## Worked problem: in-plane heat conduction in a germanium film

### Statement

A germanium film of thickness $d$ = 1000 nm has a mean temperature of 300 K. A uniform temperature gradient of magnitude $G$ = 10000 K/m is applied parallel to its surfaces. The data are:

- bulk conductivity $k_\text{bulk}$ = 58 W/(m K), a compiled value (Ioffe Institute) whose temperature is not stated and which is adopted here for 300 K;
- assumed gray mean free path $L$ = 100 nm;
- assumed specularity of both surfaces $p$ = 0.3.

Find (a) the in-plane conductivity $k$ of the film from the leading surface correction for $d\gg L$, (b) a bound on the error made by truncating at that correction, and (c) the heat flow per unit film width.

**Model.** Phonons carry the heat. They have one speed $v$, one mean free path $L=v\tau$ with relaxation time $\tau$, and an isotropic distribution in equilibrium. The film is laterally unbounded, and the response is linear in $G$. At a surface, a fraction $p$ of the phonons is reflected specularly. The remaining fraction $1-p$ leaves with the isotropic equilibrium distribution at the local temperature.

### Solution

**Transport equation.** Let $z$ run from 0 to $d$ across the film, and let heat flow along $+x$, so that $dT/dx=-G$. A direction has polar angle $\theta$ from the $z$ axis, azimuth $\varphi$ from the $x$ axis, and $\mu=\cos\theta$. The phonon energy density per unit solid angle is $u_0(T)+g$, where $du_0/dT=C/(4\pi)$ and $C$ is the heat capacity per unit volume. To first order in $G$, the steady Boltzmann equation reads

$$\mu L\,\frac{\partial g}{\partial z}+g=g_b,\qquad g_b=\frac{C\,L\,G}{4\pi}\,\sin\theta\cos\varphi .$$

Here $g_b$ is the bulk solution. For phonons leaving the surface $z=0$, with $\mu>0$, the general solution is

$$g=g_b\left[1-A\,e^{-z/(\mu L)}\right].$$

**Surface condition.** The diffusely emitted phonons contribute nothing to $g$, so $g(0,\mu)=p\,g(0,-\mu)$. The film is symmetric about its midplane, which gives $g(0,-\mu)=g(d,\mu)$. With $\delta=d/L$ it follows that

$$1-A=p\left(1-A\,e^{-\delta/\mu}\right)\quad\Rightarrow\quad A=\frac{1-p}{1-p\,e^{-\delta/\mu}} .$$

**Heat flux.** The flux along $x$ is $q=\int v\sin\theta\cos\varphi\;g\,d\Omega$. For $g=g_b$, the angular integral $\int\sin^2\theta\cos^2\varphi\,d\Omega=4\pi/3$ gives $q=k_\text{bulk}G$ with $k_\text{bulk}=CvL/3$. In the film, the average of the bracket over the thickness is

$$\frac1d\int_0^d\left[1-A\,e^{-z/(\mu L)}\right]dz=1-\frac{A\mu}{\delta}\left(1-e^{-\delta/\mu}\right).$$

Both hemispheres contribute equally. Integration over angles therefore yields the Fuchs–Sondheimer formula

$$\frac{k}{k_\text{bulk}}=1-\frac{3(1-p)}{2\delta}\int_0^1(\mu-\mu^3)\,\frac{1-e^{-\delta/\mu}}{1-p\,e^{-\delta/\mu}}\,d\mu .$$

**Thick-film limit.** The fraction in the integrand can be written as

$$\frac{1-e^{-\delta/\mu}}{1-p\,e^{-\delta/\mu}}=1-\frac{(1-p)\,e^{-\delta/\mu}}{1-p\,e^{-\delta/\mu}} .$$

Since $\int_0^1(\mu-\mu^3)\,d\mu=1/4$, the first term gives the surface correction and the second a remainder $\rho$:

$$\frac{k}{k_\text{bulk}}=1-\frac{3(1-p)L}{8d}+\rho,$$

$$\rho=\frac{3(1-p)^2}{2\delta}\int_0^1(\mu-\mu^3)\,\frac{e^{-\delta/\mu}}{1-p\,e^{-\delta/\mu}}\,d\mu .$$

For $0\le p\le1$ and $0<\mu\le1$, one has $e^{-\delta/\mu}\le e^{-\delta}$ and $(1-p)/(1-p\,e^{-\delta/\mu})\le1$. Hence

$$0\le\rho\le\frac{3(1-p)L}{8d}\,e^{-d/L}.$$

The remainder is thus exponentially small relative to the surface correction when $d\gg L$.

**(a) Conductivity.** The thickness ratio is $d/L$ = 1000 nm / 100 nm = 10. The surface correction is

3 × (1 − 0.3) × 100 nm / (8 × 1000 nm) = 0.02625.

Therefore $k/k_\text{bulk}$ = 0.9738, and

$k$ = 0.9738 × 58 W/(m K) = 56.48 W/(m K).

The surfaces lower the in-plane conductivity of the model film by 2.62 %.

**(b) Truncation error.** The bound on $\rho$ is 1.2 × 10⁻⁶. Multiplied by $k_\text{bulk}$, it limits the error in $k$ to 6.9 × 10⁻⁵ W/(m K). Because $\rho\ge0$, the truncated formula does not overestimate the conductivity given by the full formula.

Film thickness $d$ is varied in the plot of $k/k_\text{bulk}$, with $L$ = 100 nm and $p$ = 0.3 held fixed. For $d\gg L$ the truncated formula coincides with the full one. As $d$ decreases towards $L$ and below it, the truncated formula falls increasingly below the full result.

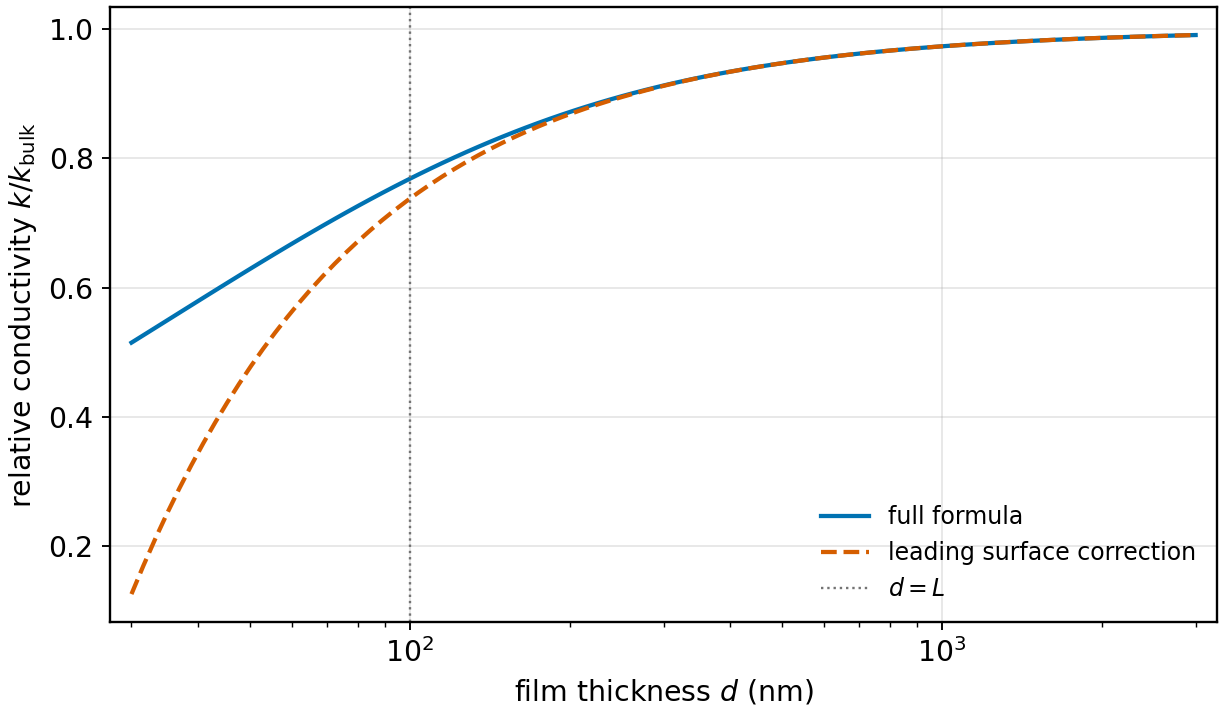

**(c) Heat flow.** The heat flow per unit width is the average flux $kG$ times the thickness:

$Q'=k\,G\,d$ = 56.48 W/(m K) × 10000 K/m × 1000 nm = 0.565 W/m.

**Result.** With the assumed $L$ and $p$, the model film has $k$ = 56.5 W/(m K) and carries 0.565 W per metre of width in the direction of falling temperature.